The crossing of the green dashed and dotted lines isn't where quantum electrodynamics gives the electron a self-energy equal to its mass $m$, as you concluded. It is where the *classical* estimate does so. The crossing is still worth reading carefully, because it ties together two lengths that come from quite different measurements.

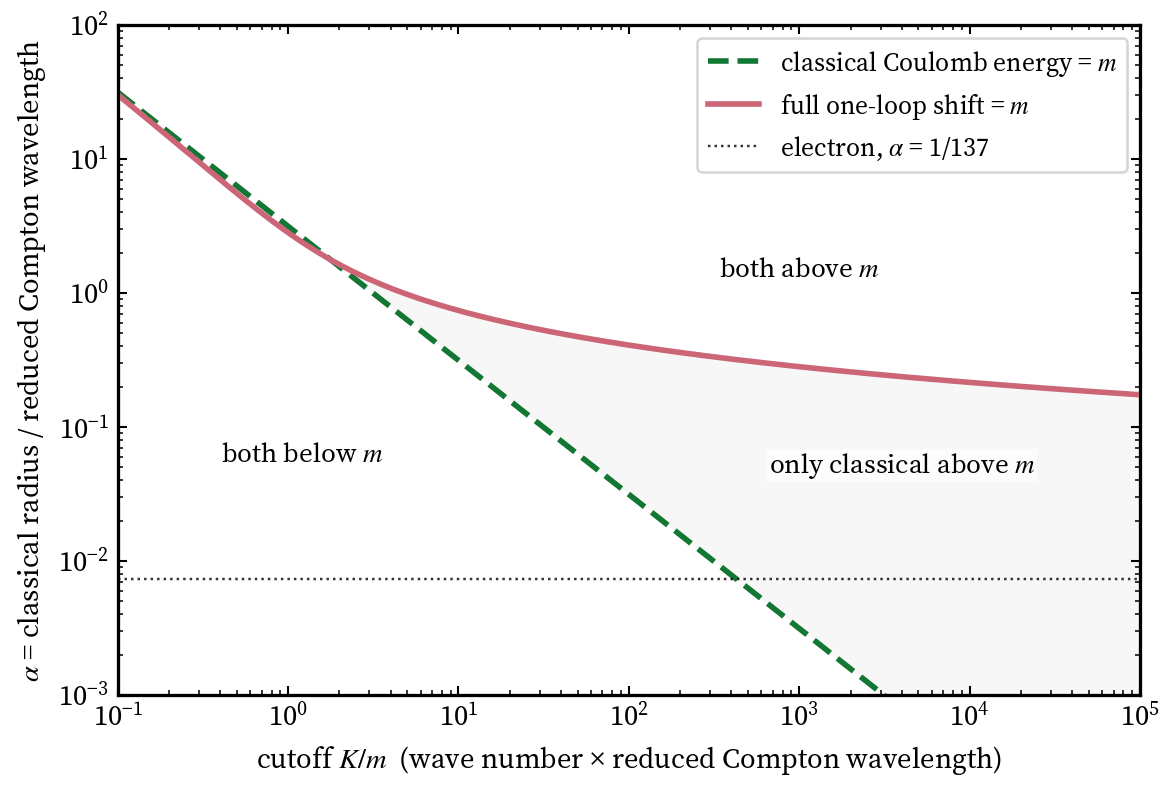

Both lengths can be had by scattering X-rays from electrons:

- **How much is scattered?** At low photon energy the total cross section is $\tfrac{8\pi}{3}r_e^2$, which gives the classical radius $r_e$.
- **How much does the wavelength change?** At 90° the shift is $2\pi\lambda_C$, which gives the reduced Compton wavelength $\lambda_C$.

The vertical axis is their ratio, $\alpha=r_e/\lambda_C$. The horizontal axis is the largest wave number $K$ kept in the electron's field, multiplied by $\lambda_C$ (written $K/m$ in units $\hbar=c=1$).

A point charge whose field is cut off at $K$ has Coulomb energy $\alpha K/\pi$. Setting this equal to $m$ gives $\alpha K/m=\pi$, or $Kr_e=\pi$. So the dashed line marks a fixed cutoff measured in classical radii, while the axis below it measures the same cutoff in Compton wavelengths. Drop down from your crossing, read $K/m$, and divide by $\pi$: you get the number of classical radii in one reduced Compton wavelength. Compare it with $386\ \text{fm}/2.82\ \text{fm}$, from the two kinds of scattering.

Now for the self-energy itself. The salmon curve is the full shift to first order in $\alpha$, for an electron at rest. Follow it from the left and note where it leaves the dashed line for good: at a cutoff of a few inverse Compton wavelengths, not near $1/r_e$. There electron–positron pair fluctuations become important, and the linear growth with $K$ gives way to a logarithm. By the time you reach your crossing, the classical law has been outside its range for about two decades of $K$.

You can even get the size of the shift from the plot. At this order it is proportional to $\alpha$, and on the salmon curve it equals $m$. At any $K$, therefore,

$$\frac{\delta m}{m}=\frac{\text{height of dotted line}}{\text{height of salmon curve}}.$$

Divide the heights, not the distances on the page, since the axis is logarithmic. At $K/m=10^3$ this is about $0.0073/0.28\approx0.026$. The same division with the dashed line gives about 2.3 for the classical energy.

The shift depends on the cutoff and can't be measured separately from the mass. The two lengths can be measured, and they do different jobs here: $r_e$ says where the classical energy would reach $m$, and $\lambda_C$ says where the classical calculation stops applying. Because $\alpha$ is small, the second limit comes first as you raise $K$.